> *How do I tell from these plots whether a 3.32 eV photon gets absorbed in my n-type sample, and which dopings would let it through?*

Follow the photon into the crystal. It needs a filled state to start from and an empty one exactly 3.32 eV higher, at practically the same $k$. The orange dashed curve in (a) and (b) is the valence band already lifted by the photon energy, so each crossing with the conduction band marks a possible landing place.

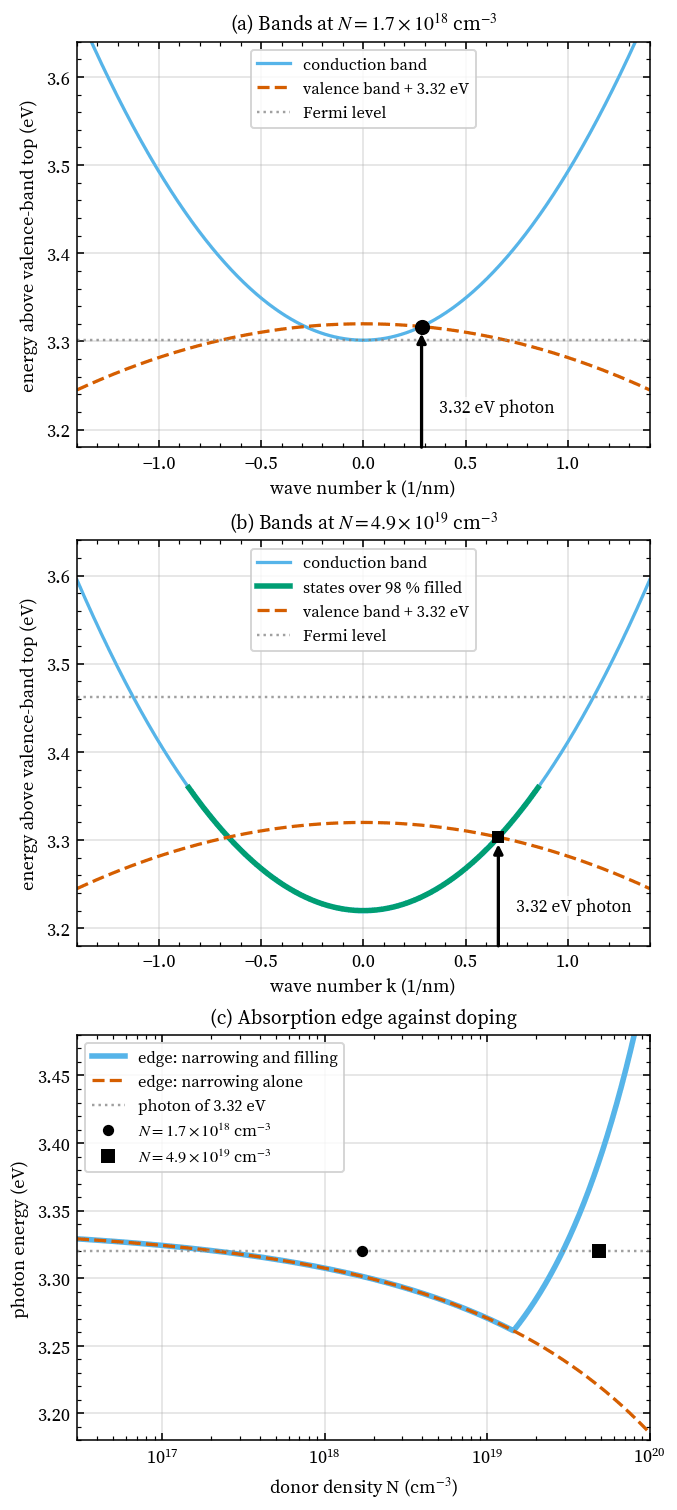

**Lighter doping, panel (a).** The photon's electron would land at the black dot, about 0.015 eV above the Fermi level. At 300 K, $k_BT = 0.026$ eV, so the chance that this state is empty is

$$\frac{1}{1+e^{-0.015/0.026}} \approx 0.64.$$

The photon can be absorbed.

**Heavier doping, panel (b).** The gap has shrunk further and the curves still cross, but now look at the colour under the square. The Fermi level is about 0.16 eV above it, so the chance of an empty state is

$$\frac{1}{1+e^{0.16/0.026}} \approx 0.002.$$

Energy and momentum both fit, yet the seat is almost always taken. That cuts the band-to-band absorption coefficient to 0.002 of its empty-band value: from a typical $10^5$ to 200 per cm. A 1 µm layer then absorbs only 2% of such photons, but a 0.5 mm wafer still absorbs nearly all.

**For any other doping, use panel (c).** Follow the dotted photon line to where it meets the rising blue edge, near $3\times10^{19}$ cm⁻³. There the landing state lies $4k_BT$ below the Fermi level and is about 2% empty; further right, even less. So to let the photon through, dope beyond this crossing and keep the layer thin.

Don't use the left-hand crossing as a second limit. Further left the photon is less than 0.02 eV short of the gap, and in a material like gallium nitride it can still create an exciton, a bound electron–hole pair that this model omits.

The model has parabolic bands and an empirical narrowing law. In (b) non-parabolicity would lower the Fermi level markedly, so take 0.002 and the doping limit as estimates.

The calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
